# Predicting how much chlorine reaches the silicon interface

A silicon wafer is oxidised at 1000 °C in oxygen with trichloroethylene until the oxide is 80 nm thick. Chlorine from the gas crosses the oxide and is captured where oxide meets silicon. How does the areal number $N$ of chlorine atoms captured during growth respond when one condition of the run is changed? Cover the text below each **Predict** prompt and commit to a sign and a rough size before reading on.

## The baseline run

The thickness grows from $x_i$ to $x$, and $x$ includes the starting oxide. All model parameters are assumed:

- starting thickness $x_i$ = 10 nm
- growth constants $A$ = 160 nm and $B$ = 3 nm²/s, for growth in the chlorine-bearing gas
- chlorine diffusivity in the oxide $D_c$ = 100 nm²/s
- chlorine concentration just inside the outer oxide surface $C_s$ = 10¹⁷ cm⁻³, counted in atoms

The numerical answers therefore belong to this model.

## Build the law

**Oxide growth.** Oxidant has concentration $C_o$ at the outer surface, diffuses with diffusivity $D_o$, and reacts at the interface with first-order rate constant $k$. Each unit volume of oxide consumes $n$ oxidant molecules. In steady state the diffusion and reaction resistances add:

$$\frac{dx}{dt}=\frac{C_o/n}{1/k+x/D_o}=\frac{B}{2x+A},\qquad B=\frac{2D_oC_o}{n},\quad A=\frac{2D_o}{k}.$$

**Chlorine supply.** Full capture holds the chlorine concentration at zero at the interface. Storage in transit is neglected, so the profile is linear and the flux is $J=D_cC_s/x$. Because the concentration at the interface is zero, its motion adds no convective term to the captured flux. Captured chlorine stays with the moving interface and none is released.

**Predict:** does a nanometre of growth collect more chlorine early or late in the run?

A thin oxide passes a larger flux, but it also grows faster. Dividing the flux by the growth rate settles the competition:

$$\frac{dN}{dx}=\frac{J}{dx/dt}=\frac{D_cC_s}{B}\left(2+\frac{A}{x}\right).$$

This decreases with $x$, so an early nanometre collects more. Integration from $x_i$ to $x$ gives

$$N=\frac{D_cC_s}{B}\left[2(x-x_i)+A\ln\frac{x}{x_i}\right],$$

and integration of the growth law gives the time

$$t=\frac{x^2-x_i^2+A(x-x_i)}{B}.$$

The baseline run takes 5830 s and captures $N_0$ = 1.58 × 10¹⁴ cm⁻².

The linear profile also lets us estimate the neglected storage. It holds $C_sx/2$ per unit area, which rises by $C_s(x-x_i)/2$ during growth. Since the logarithm in $N$ is positive, this rise is less than the fraction $B/(4D_c)$ = 0.00750 of $N$. None of the changes below raises $B$ or alters $D_c$, so the same bound covers them all.

## Change 1: a thinner starting oxide

Halve $x_i$ to 5 nm and keep the final thickness.

**Predict:** the growth interval lengthens by 7.14 percent. Does $N$ rise by less than that, or more?

*Reasoning.* The added interval lies at the thin end, where $dN/dx$ is largest. $N$ must rise by a larger percentage than the interval does.

*Calculation.* The additional chlorine is

$$\Delta N=\frac{D_cC_s}{B}\left[x_i+A\ln 2\right],\quad\text{with the first term from } 2\left(x_i-\frac{x_i}{2}\right).$$

This equals 4.03 × 10¹³ cm⁻², a rise of 25.6 percent.

## Change 2: a thicker final oxide

Restore $x_i$ and double the final thickness to 160 nm.

**Predict:** the grown thickness $x-x_i$ increases by a factor of 2.14. Does $N$ keep pace?

*Reasoning.* The new growth comes at the thick end, where each nanometre collects less. $N$ rises, but by a smaller factor than the grown thickness.

*Calculation.* With $x$ now denoting the original final thickness,

$$\Delta N=\frac{D_cC_s}{B}\left[2x+A\ln 2\right].$$

The new total is 2.48 × 10¹⁴ cm⁻², or 1.57 times $N_0$. The growth time rises by a factor of 2.83.

## Change 3: a slower interface reaction

Return to the baseline and halve $k$, leaving $D_o$, $C_o$ and $n$ alone. Then $A$ doubles and $B$ stays the same.

**Predict:** does slower oxidation lower $N$, raise it, or double it?

*Reasoning.* At a given thickness the chlorine flux is unchanged, but the oxide spends longer there. $N$ therefore rises. It does not double, because only the logarithmic term contains $A$.

*Calculation.*

$$\frac{N}{N_0}=1+\frac{A\ln(x/x_i)}{2(x-x_i)+A\ln(x/x_i)},$$

where $A$ is the baseline value. The ratio is 1.70.

## Change 4: half the oxygen pressure

Return to the baseline and halve the oxygen partial pressure, with $C_s$ held fixed. Assume that dissolved oxidant follows Henry's law and that $D_o$, $k$ and $n$ do not depend on pressure. Then $C_o$ and $B$ halve, while $A$ stays the same.

**Predict:** what happens to $N$ if growth continues to the original final thickness? What if it stops at the original time?

*Reasoning, same thickness.* Every thickness interval lasts twice as long under the same flux, so $N$ doubles.

*Reasoning, same time.* The oxide is thinner at every moment after the start, so the flux $D_cC_s/x$ is larger throughout. $N$ must exceed $N_0$. The prefactor $D_cC_s/B$ has doubled, but the bracket is smaller because the final oxide is thinner. The increase must therefore fall short of a factor of two.

*Calculation.* At the same thickness, $N$ = 3.15 × 10¹⁴ cm⁻². At the original time $t_0$, the growth law gives the final thickness

$$x'=-\frac A2+\sqrt{\frac{A^2}{4}+x_i^2+Ax_i+\frac{Bt_0}{2}},$$

where $B$ is the baseline value. This is 49.8 nm. Putting $x'$ and the halved growth constant into the law gives $N$ = 2.24 × 10¹⁴ cm⁻², or 1.42 times $N_0$.

## Change 5: dilute the whole gas

Now add inert gas so that $C_o$ and $C_s$ both halve, with the other premises of Change 4 retained.

**Predict:** does the chlorine count fall?

*Reasoning.* At fixed thickness, $N$ depends on the ratio $C_s/B$, which is unchanged. The longer run exactly compensates for the weaker flux. At fixed time, take the result of Change 4 and halve it, since $N$ is proportional to $C_s$. That earlier factor lay between one and two, so the new factor lies between one half and one: the count falls.

*Calculation.* The ratio is 1 at the original thickness and 0.712 at the original time.

## Check your predictions

| Change from baseline | Stopping rule | $N/N_0$ | $t/t_0$ |
|---|---|---:|---:|
| $x_i$ halved | same final thickness | 1.26 | 1.05 |
| Final thickness doubled | new thickness | 1.57 | 2.83 |
| $k$ halved | same final thickness | 1.70 | 1.64 |
| Oxygen pressure halved | same final thickness | 2 | 2 |
| Oxygen pressure halved | same time | 1.42 | 1 |
| $C_o$ and $C_s$ halved | same final thickness | 1 | 2 |
| $C_o$ and $C_s$ halved | same time | 0.712 | 1 |

The last two rows show why a prediction needs a stopping rule: the same dilution leaves $N$ unchanged under one rule and lowers it under the other.

The curve for the diluted gas is below $N_0$ at the original time $t_0$ and reaches $N_0$ only at $2t_0$, when the oxide has its original final thickness. Plotted is $N$ against growth time for the baseline gas, for halved oxygen pressure and for $C_o$ and $C_s$ both halved, with $x_i$ = 10 nm, $A$ = 160 nm and $D_c$ = 100 nm²/s held fixed. Halving the oxygen pressure alone puts the curve above the baseline after the start.

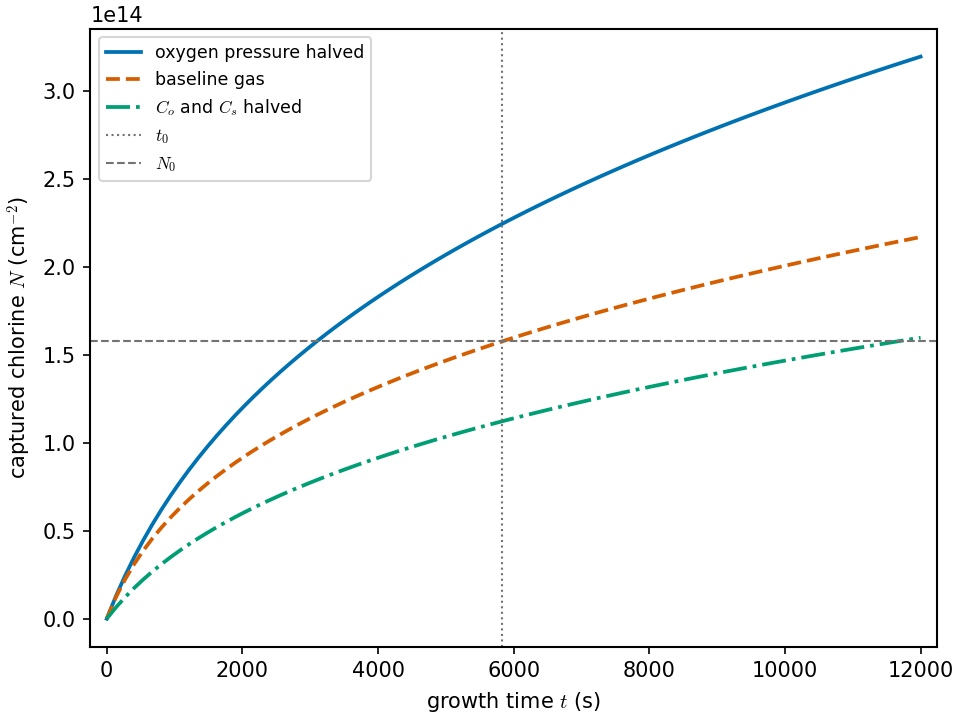

